**The result under comment.** For a tensile stress $X>0$ along the cubic axis $x$ of n-type silicon, electron transfer among six ellipsoidal valleys gives

$$\pi_{11}=-\frac23\,\frac{\Xi_u(s_{11}-s_{12})}{k_BT}\,\frac{r-1}{2r+1},\qquad \pi_{12}=-\frac{\pi_{11}}2,\qquad \pi_{44}=0 .$$

Here $\Delta\rho/\rho_0=\pi X$, with $\pi_{11}$ for current along $x$ and $\pi_{12}$ for current along $y$. The ratio $r=\mu_t/\mu_l>1$ compares the mobilities across and along a valley's long axis, and $\Xi_u>0$ is the uniaxial deformation potential. The comments below drop one assumption, small stress. They keep nondegenerate carriers, a fixed electron density $n$, linear elasticity, and valley masses and mobilities that stress leaves unchanged.

**1. "The valleys shift": why $s_{11}-s_{12}$ appears.**
The two valleys on axis $i$ move by $\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\varepsilon_{ii}$. The stress produces $\varepsilon_{xx}=s_{11}X$ and $\varepsilon_{yy}=\varepsilon_{zz}=s_{12}X$, so the $x$ pair rises above the other four valleys by $\Xi_u(s_{11}-s_{12})X$. In units of $k_BT$ this splitting is

$$u=\frac{\Xi_u(s_{11}-s_{12})X}{k_BT},\qquad s_{11}-s_{12}=\frac1{C_{11}-C_{12}} .$$

The second relation follows from inverting the cubic stiffness matrix. The term in $\Xi_d$ is common to all valleys. At fixed $n$ it moves the Fermi level and leaves the valley fractions alone.

**2. "For small stress": the assumption enters twice.**
The valleys have equal densities of states, so Boltzmann statistics gives the fraction of electrons in the $x$ pair as

$$f_x=\frac{e^{-u}}{e^{-u}+2},\qquad f_y=f_z=\frac{1-f_x}{2}.$$

The first use of small stress replaces $f_x$ by $\frac13-\frac29u$. The second comes later, when a change of conductivity is turned into a change of resistivity by reversing its sign. Both steps discard terms in $u^2$, so a correction that repairs one of them alone is incomplete.

**3. The conductivity before any expansion.**
Current along $x$ meets the mobility $\mu_l$ in the $x$ pair and $\mu_t$ in the others:

$$\sigma_{xx}=qn\left[f_x\mu_l+(1-f_x)\mu_t\right],\qquad \sigma_0=\frac{qn(\mu_l+2\mu_t)}3 .$$

With $g=(r-1)/(2r+1)$ and $\varphi=1-3f_x$, this and the same sum for current along $y$ become

$$\frac{\sigma_{xx}}{\sigma_0}=1+g\varphi,\qquad \frac{\sigma_{yy}}{\sigma_0}=1-\frac{g\varphi}2,\qquad \varphi=\frac{2(1-e^{-u})}{2+e^{-u}} .$$

The conductivity changes thus stand in the ratio $-2:1$ at every stress. The resistivity changes do so to first order, and that is the content of $\pi_{12}=-\pi_{11}/2$.

**4. Where the population curve bends.**
Let a group of valleys hold the fraction $p$ at zero stress and rise by $u$ relative to the rest. Its fraction is then

$$f=p-p(1-p)\,u+\tfrac12p(1-p)(1-2p)\,u^2+\dots$$

The quadratic term vanishes for $p=\frac12$. Here one pair faces two, so $p=\frac13$ and the term survives:

$$\varphi=\frac23u-\frac19u^2+\dots$$

**5. The first correction.**
The conductivity tensor is diagonal in these axes, so each resistivity is a plain reciprocal. For current along $x$,

$$\frac{\rho_{xx}}{\rho_0}=1-g\varphi+g^2\varphi^2-\dots=1-\frac23gu+\left(\frac g9+\frac{4g^2}9\right)u^2+\dots$$

In the bracket, $g/9$ comes from the populations and $4g^2/9$ from the reciprocal. Factoring out the linear term, and using $1+4g=3(2r-1)/(2r+1)$, gives

$$\boxed{\frac{\Delta\rho_{xx}}{\rho_0}=\pi_{11}X\left[1-\frac{2r-1}{2(2r+1)}\,u+\dots\right]}$$

For current along $y$ the two contributions have opposite signs, and $1-2g=3/(2r+1)$ leads to

$$\boxed{\frac{\Delta\rho_{yy}}{\rho_0}=\pi_{12}X\left[1-\frac{1}{2(2r+1)}\,u+\dots\right]}$$

The relative quadratic correction is therefore smaller in the transverse gauge by the factor $2r-1$.

**6. Does the sign make sense?**
Under strong tension the $x$ pair empties and $\rho_{xx}/\rho_0$ tends to $(2r+1)/(3r)$, which is positive. The linear law would fall through zero at $u=3/(2g)$. The correction bends the curve upward, away from that crossing. Under compression $u<0$, and the same term makes the initial rise steeper than linear. The rise still ends at a finite value, $(2r+1)/3$, when all electrons sit in the $x$ pair.

The full populations are compared with the linear law and with the first correction in the plot of $\rho_{xx}/\rho_0$ against $u$, drawn for an assumed mobility ratio $r=$ 5. Near $u=0$ the corrected curve stays closer to the full one than the straight line does. Under strong tension the line falls through zero and the corrected curve turns upward, while the full result levels off at its limit.

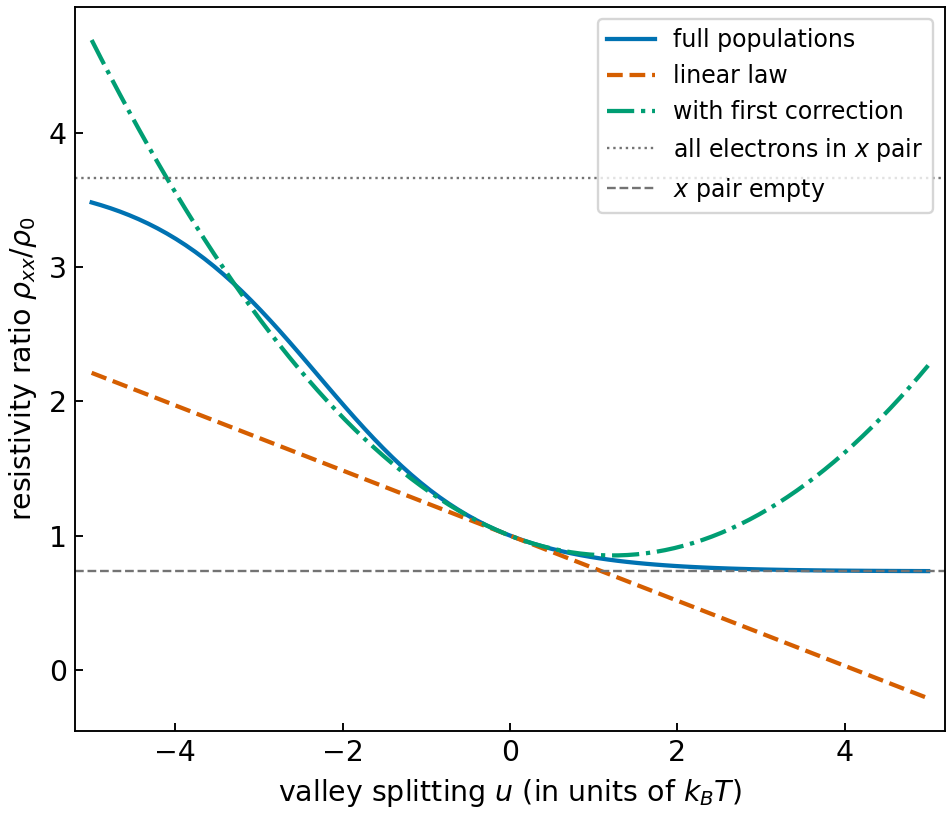

**7. The size at 200 K.**
Take a gauge under a stress of magnitude 50 MPa. The elastic constants are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018). Their temperature is not stated, and the model uses them at 200 K. The assumed model parameters are $\Xi_u=$ 9 eV and $r=$ 5. Then $\pi_{11}=$ −1.24 GPa$^{-1}$, and $|u|=$ 0.257.

The first correction changes the linear response by 10.5 % for current along the stress and by 1.17 % for current across it. Tension lowers the magnitude of the response and compression raises it. The resistivity changes, in percent, are:

| Current, stress | Linear law | With first correction | Full populations |
|---|---|---|---|
| along, tension | -6.22 | -5.57 | -5.60 |
| along, compression | 6.22 | 6.88 | 6.91 |
| across, tension | 3.11 | 3.08 | 3.06 |
| across, compression | -3.11 | -3.15 | -3.13 |

The last column uses $\varphi(u)$ and the reciprocal without expansion.

**8. How to isolate the quadratic term.**
The mean of the responses to $+X$ and $-X$ contains no odd powers of $u$, so the linear and cubic terms drop out. From the last column this mean is 0.654 % along the stress, and the quadratic term alone gives 0.654 %. Across the stress the two numbers are −0.0359 % and −0.0363 %.

**9. What this means for a stress budget.**
If the quadratic term may change the longitudinal response by at most 1 %, the stress must satisfy

$$|X|\le \delta\,\frac{2(2r+1)}{2r-1}\,\frac{k_BT}{\Xi_u(s_{11}-s_{12})},$$

with $\delta$ the permitted fraction. In this model the bound is 4.76 MPa at 200 K. It is proportional to $T$ when $r$, $\Xi_u$ and the elastic constants are held fixed. Under the same condition, lowering $T$ to two thirds of its value multiplies the linear coefficient by $3/2$ and the quadratic one by $9/4$.

**10. On a vibrating beam.**
Let $X=X_0\cos\omega t$, with populations that follow the stress at each instant. Since $\cos^2\omega t=\frac12(1+\cos2\omega t)$, the quadratic term yields a steady offset and a signal at $2\omega$. Each has half the relative correction of comment 5 as its size, measured against the linear signal. For a longitudinal gauge with amplitude 50 MPa that is 5.25 %.

**11. Why $\pi_{44}=0$ needs no repair.**
A shear stress referred to the cubic axes produces no $\varepsilon_{ii}$. The valleys stay level, the fractions stay at $\frac13$, and within the premises kept here the resistivity does not change at any order in the stress.